Lateral spread of an Sb implant as a function of depth

PROBLEM

Sb ions of 40 keV enter Ge at the point x = 0, y = 0. Here x is the depth at which an ion stops and y is its lateral displacement along one axis. At each depth the distribution of y is taken to be symmetric about y = 0.

The implant is described by a model with these assumed parameters:

Mean depth: Rp = 20 nm
Standard deviation of depth: s = 8 nm
Skewness of depth: g = 0.4
Kurtosis of depth: k = 3.2
Mixed moments: M0 = 36 nm², M1 = −6 nm², M2 = 40 nm²

Conventions: ⟨…⟩ is the mean over all stopped ions, u = (x − Rp)/s, g = ⟨u³⟩, k = ⟨u⁴⟩ (not the excess kurtosis) and Mj = ⟨uʲy²⟩. Since u has no unit, every Mj is an area.

(a) Find the lateral variance V(u) = c0 + c1 u + c2 u² that matches M0, M1 and M2.
(b) Show that V is positive at every depth.
(c) Find the lateral standard deviation σ = √V at x = 12 nm and x = 36 nm.

SOLUTION

(a) Deriving and evaluating the coefficients

By symmetry the mean of y at fixed depth is zero, so the lateral variance there is the mean of y². Averaging uʲ times this variance over depth gives ⟨uʲy²⟩. Matching therefore requires ⟨uʲV(u)⟩ = Mj for j = 0, 1, 2.

The definition of u gives ⟨u⟩ = 0 and ⟨u²⟩ = 1. The three conditions become

M0 = c0 + c2
M1 = c1 + g c2
M2 = c0 + g c1 + k c2

Subtract the first equation and g times the second from the third. Both c0 and c1 cancel:

M2 − M0 − g M1 = (k − 1 − g²) c2

The bracket equals ⟨(u² − g u − 1)²⟩, so it cannot be negative. It is positive if u takes more than two values. Then

c2 = (M2 − M0 − g M1)/(k − 1 − g²)
c1 = M1 − g c2
c0 = M0 − c2

With the data:

c2 = [40 − 36 − 0.4 × (−6)] nm² / (3.2 − 1 − 0.4²) = 3.137 nm²
c1 = −6 nm² − 0.4 × 3.137 nm² = −7.255 nm²
c0 = 36 nm² − 3.137 nm² = 32.86 nm²

Check: c0 + g c1 + k c2 = 40.00 nm², which is M2.

(b) Positivity

Completing the square gives

V(u) = c2 [u + c1/(2c2)]² + c0 − c1²/(4c2)

Since c2 > 0, the smallest value is

Vmin = c0 − c1²/(4c2) = 28.67 nm²

This is positive, so σ is real at every depth.

(c) Lateral standard deviation

At x = 12 nm:
u = (12 nm − 20 nm)/(8 nm) = −1.0
V = 43.25 nm²
σ = 6.58 nm

At x = 36 nm:
u = (36 nm − 20 nm)/(8 nm) = 2.0
V = 30.90 nm²
σ = 5.56 nm

A constant variance matched to M0 alone would give σ = √M0 = 6.00 nm at both depths. In this model the quadratic variance makes the profile wider at the shallower depth and narrower at the deeper one, while keeping the same overall mean of y².

The quadratic variance gives a larger σ than the constant variance near the surface and a smaller one around the minimum at x = 29.2 nm. Both are plotted against depth for Rp = 20 nm and s = 8 nm, with the skewness, kurtosis and mixed moments assumed above. Beyond the minimum the quadratic curve rises and crosses the constant one a second time, so the narrowing is confined to a range of depths.

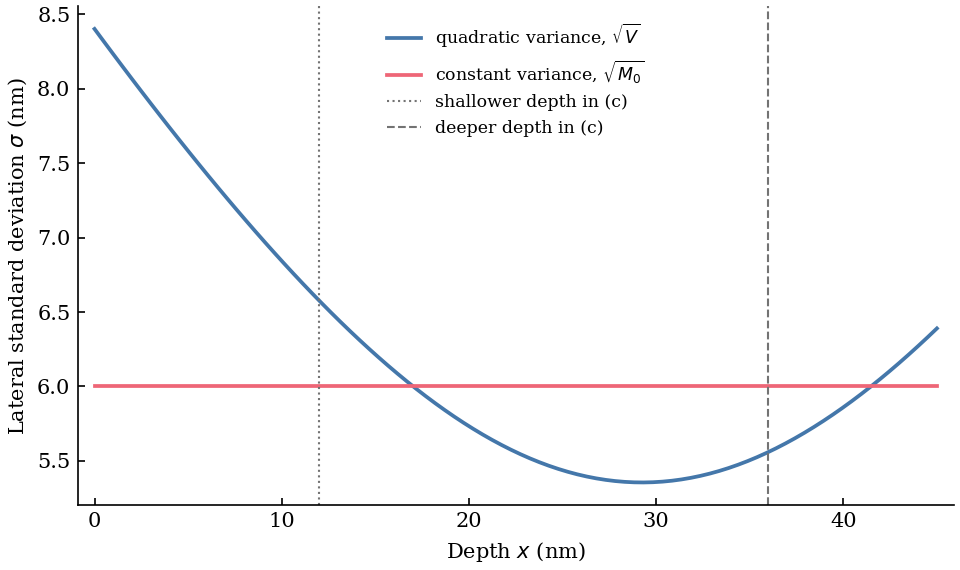

